\section*{One coefficient, one noisy reading, one gain}

On a model 3D NAND wafer of radius $R$, the pattern of the finished layer is displaced along $x$ by
\begin{equation}
\delta(x)=c\,u^{3},\qquad u=\frac{x}{R}.
\label{eq:grid}
\end{equation}
The third-order grid coefficient $c$ is a length: the displacement at $u=1$. If the distortion is written as $kx^{3}$ instead, then $c=kR^{3}$.

Before exposure, wafer alignment supplies an estimate
\begin{equation}
y=c+n,
\label{eq:reading}
\end{equation}
where $n$ is the estimation noise. The scanner moves the grid of the new layer by $g\,y\,u^{3}$, with a feedforward gain $g$ that is the same for every wafer. Count overlay as old-layer position minus new-layer position. With all other overlay terms set to zero and the correction executed without error, the overlay is $r\,u^{3}$, where
\begin{equation}
r=c-g\,y=(1-g)\,c-g\,n .
\label{eq:residual}
\end{equation}
Gain $g=0$ means no correction and $g=1$ means full correction. The task is to choose $g$ so that the mean square over wafers, $J(g)=\langle r^{2}\rangle$, is smallest.

\section*{A model with four wafers}

Let the coefficient and the noise take two values each:
\begin{equation}
c=s\,w,\qquad n=t\,v,\qquad s=\pm1,\quad t=\pm1,\qquad w,v>0 .
\label{eq:four}
\end{equation}
The four sign pairs $(s,t)$ have probability $1/4$ each, so $s$ and $t$ are independent. Both means vanish, and the variances are
\begin{equation}
W=\langle c^{2}\rangle=w^{2},\qquad V=\langle n^{2}\rangle=v^{2}.
\end{equation}

\textbf{Predict.} Two wafers have the same coefficient $c=+w$. One reads $y=w+v$, the other $y=w-v$. What overlay coefficient does full correction leave on each?

\textbf{Answer.} Setting $g=1$ in (\ref{eq:residual}) gives $r=-n$. The first wafer is left with $-v$, the second with $+v$. Full correction removes the distortion and writes the noise in its place.

\section*{Averaging over the four wafers}

For a general gain, the square of the residual is
\begin{equation}
r^{2}=(1-g)^{2}w^{2}+g^{2}v^{2}-2(1-g)g\,st\,wv .
\label{eq:square}
\end{equation}

\textbf{Predict.} Which of the three terms disappears in the average?

\textbf{Answer.} The product $st$ equals $+1$ for two wafers and $-1$ for the other two, so the last term averages to zero. What remains is
\begin{equation}
J(g)=(1-g)^{2}W+g^{2}V .
\label{eq:J}
\end{equation}
The first term is distortion left uncorrected; the second is noise written into the new layer.

\textbf{Predict.} Start from full correction and lower the gain slightly. Does $J$ rise or fall?

\textbf{Answer.} The derivative is $J'(g)=2\,[gV-(1-g)W]$. At $g=1$ the bracket equals $V>0$, so lowering the gain reduces $J$. At $g=0$ the bracket equals $-W<0$, so raising the gain from zero also reduces $J$. The minimum lies between the two.

Completing the square in (\ref{eq:J}) locates it:
\begin{equation}
J(g)=(W+V)\,(g-g_{*})^{2}+J_{*},
\label{eq:complete}
\end{equation}
\begin{equation}
g_{*}=\frac{W}{W+V},\qquad J_{*}=\frac{WV}{W+V}.
\label{eq:best}
\end{equation}
Since $W+V>0$, the gain $g_{*}$ is the unique minimum. The residual variance can also be written $J_{*}=(1-g_{*})W=g_{*}V$, and $0<g_{*}<1$. It is therefore smaller than $W$, which no correction leaves, and smaller than $V$, which full correction leaves.

\section*{Numbers for the four wafers}

Take an assumed distortion amplitude $w=3$~nm and an assumed noise amplitude $v=2$~nm. Then (\ref{eq:best}) gives $g_{*}=0.692$.

\textbf{Predict.} Does the best gain leave a smaller error than full correction on every one of the four wafers?

The table lists $r$ in nm for the two wafers with $s=+1$. Reversing both signs of a pair reverses every entry, so these two rows determine the other two.

\begin{center}
\begin{tabular}{ccccc}
\hline
$(s,t)$ & $y$ & $r$ at $g=0$ & $r$ at $g_{*}$ & $r$ at $g=1$ \\
\hline
$(+,+)$ & $5.00$ & $3.00$ & $-0.46$ & $-2.00$ \\
$(+,-)$ & $1.00$ & $3.00$ & $2.31$ & $2.00$ \\
\hline
\end{tabular}
\end{center}

\textbf{Answer.} No. On the wafer $(+,-)$ the noise hides part of the distortion, and the reduced gain corrects even less of it; full correction would leave a smaller error there. On the wafer $(+,+)$ the reduced gain wins by more in the square. The mean of the two squares at $g_{*}$ is 2.77~nm$^2$, and $WV/(W+V)$ gives 2.77~nm$^2$. Full correction leaves 4~nm$^2$.

\section*{When does full correction help?}

\textbf{Predict.} Keep $w$ and raise the noise amplitude to an assumed $v=4$~nm. Is full correction still better than leaving the wafer alone?

\textbf{Answer.} Compare the two ends of (\ref{eq:J}):
\begin{equation}
J(1)-J(0)=V-W .
\label{eq:ends}
\end{equation}
Full correction lowers the variance if and only if $V<W$. At $V=W$ it changes nothing in the mean square, and at $V>W$ it does harm. The root-mean-square values of $r$, in nm, are as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$v$ & $g_{*}$ & no correction & full correction & best gain \\
\hline
2 & 0.692 & 3.00 & 2.00 & 1.66 \\
4 & 0.360 & 3.00 & 4.00 & 2.40 \\
\hline
\end{tabular}
\end{center}

In the second row the reading is noisier than the quantity it measures. Full correction makes overlay worse, yet the same reading used at gain $g_{*}$ still improves it.

The minimum moves to a lower gain when the noise grows. The curves show the root-mean-square $r$ against $g$ for $v=2$~nm and $v=4$~nm, with $w=3$~nm held fixed. Both start at the uncorrected level and dip below it, but at $g=1$ the curve for the noisier reading has risen above that level.

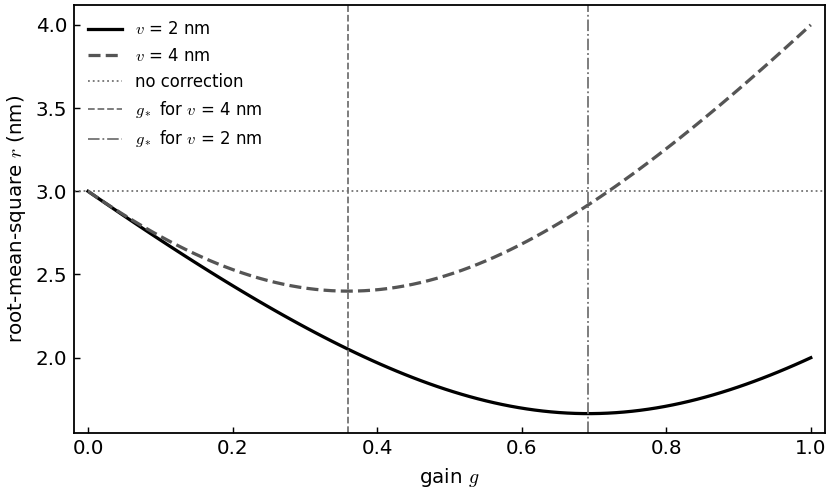

\section*{From four wafers to the general statement}

Now let $c$ and $n$ have any distributions with zero means, finite variances $W>0$ and $V>0$, and no correlation.

\textbf{Predict.} Which part of the four-wafer calculation has to change?

\textbf{Answer.} None of the formulas for $J$. Squaring (\ref{eq:residual}) and averaging gives
\begin{equation}
\langle r^{2}\rangle=(1-g)^{2}\langle c^{2}\rangle+g^{2}\langle n^{2}\rangle-2(1-g)g\,\langle cn\rangle ,
\label{eq:general}
\end{equation}
and $\langle cn\rangle=0$. This is (\ref{eq:J}) again, so (\ref{eq:complete}), (\ref{eq:best}) and (\ref{eq:ends}) follow unchanged. Independent noise satisfies the premise, because independence and zero means imply $\langle cn\rangle=0$. The four-wafer model thus agrees with the general statement at every gain, not just at the minimum.

\section*{Best gain or best rule?}

The correction so far was proportional to $y$. Suppose the scanner may apply any function $f(y)$ instead.

\textbf{Predict.} In the four-wafer model with $w\neq v$, can some $f$ beat the best gain?

\textbf{Answer.} Yes. The readings $w+v$, $w-v$, $-w+v$ and $-w-v$ are then all different, so each reading identifies its wafer. A lookup table returns $c$ and leaves zero residual. The gain $g_{*}$ is the best proportional correction.

Two cases close the gap. The first is $w=v$. The reading $2w$ implies $c=w$, and $-2w$ implies $c=-w$. The reading $0$ comes from $c=w$ and $c=-w$ with equal probability, and the guess with the smallest mean square error is $0$. All three answers equal $y/2$, which is $g_{*}y$ for $W=V$. Here the best rule is the best gain, and the residual variance is $W/2$, as (\ref{eq:best}) states.

The second case is independent Gaussian $c$ and $n$. For a fixed reading, the probability density of $c$ is proportional to $\exp(-Q/2)$ with
\begin{equation}
Q=\frac{c^{2}}{W}+\frac{(y-c)^{2}}{V}
=\frac{(c-g_{*}y)^{2}}{J_{*}}+\frac{y^{2}}{W+V}.
\label{eq:gauss}
\end{equation}
Given $y$, the coefficient is therefore Gaussian with mean $g_{*}y$ and variance $J_{*}$. A correction $f(y)$ leaves the mean square $J_{*}+[g_{*}y-f(y)]^{2}$ at that reading, which is smallest for $f(y)=g_{*}y$. No rule based on $y$ alone does better.

\section*{From the coefficient to the wafer}

\textbf{Predict.} The overlay error at a point is $r\,u^{3}$, not $r$. Does averaging over the wafer area shift the best gain?

\textbf{Answer.} No. With $u=\rho\cos\theta$ on the unit disk, the area average is
\begin{equation}
\overline{u^{6}}=\frac{1}{\pi}\int_{0}^{1}\rho^{7}\,d\rho\int_{0}^{2\pi}\cos^{6}\theta\,d\theta=0.078125.
\label{eq:disk}
\end{equation}
The mean square overlay over wafers and area is $\overline{u^{6}}\,J(g)$. The factor $\overline{u^{6}}$ does not depend on $g$, so the minimum stays at $g_{*}$. For the model with $v=2$~nm, the root-mean-square overlay at the best gain is 0.465~nm over the full disk.

\section*{Try it yourself}

\textbf{Problem 1.} Which gains beat no correction? Apply the answer to $v=4$~nm.

\textbf{Solution.} From (\ref{eq:complete}) and $J(0)=W$,
\begin{equation}
J(g)-W=(W+V)\left[(g-g_{*})^{2}-g_{*}^{2}\right],
\end{equation}
which is negative for $|g-g_{*}|<g_{*}$, that is, for gains between zero and twice $g_{*}$. For the noisier model the upper limit is 0.720, so $g=1$ lies outside the helpful range.

\textbf{Problem 2.} A gain was set for $v=2$~nm, but the noise amplitude has become 4~nm. What root-mean-square $r$ results?

\textbf{Solution.} Insert the old gain 0.692 and the new $V$ into (\ref{eq:J}). The result is 2.92~nm. This is still below the uncorrected 3~nm, but above the 2.40~nm that the updated gain would leave.

\textbf{Problem 3.} Two alignment marks sit on the $x$ axis at $u=1$ and $u=1/2$. They read $d(u)=au+cu^{3}+e(u)$ with an unknown linear coefficient $a$. The errors $e$ have zero mean and variance $\sigma^{2}$, and are independent of each other and of $c$. Find $V$ and the best gain for the cubic coefficient with $w=3$~nm and an assumed $\sigma=0.5$~nm.

\textbf{Solution.} The combination $d(1)-2d(1/2)$ cancels $a$ and contains $3c/4$. Hence
\begin{equation}
y=\frac{4}{3}\left[d(1)-2\,d\!\left(\frac{1}{2}\right)\right],\qquad
V=\left(\frac{4}{3}\right)^{2}(1+4)\,\sigma^{2}=5\left(\frac{4}{3}\right)^{2}\sigma^{2}.
\end{equation}
Separating the cubic from the linear term multiplies the mark variance by 8.89. The numbers are $\sqrt{V}=1.49$~nm and $g_{*}=0.802$. Full correction with these two marks helps as long as $\sigma<3w/(4\sqrt{5})$, which is 1.01~nm here.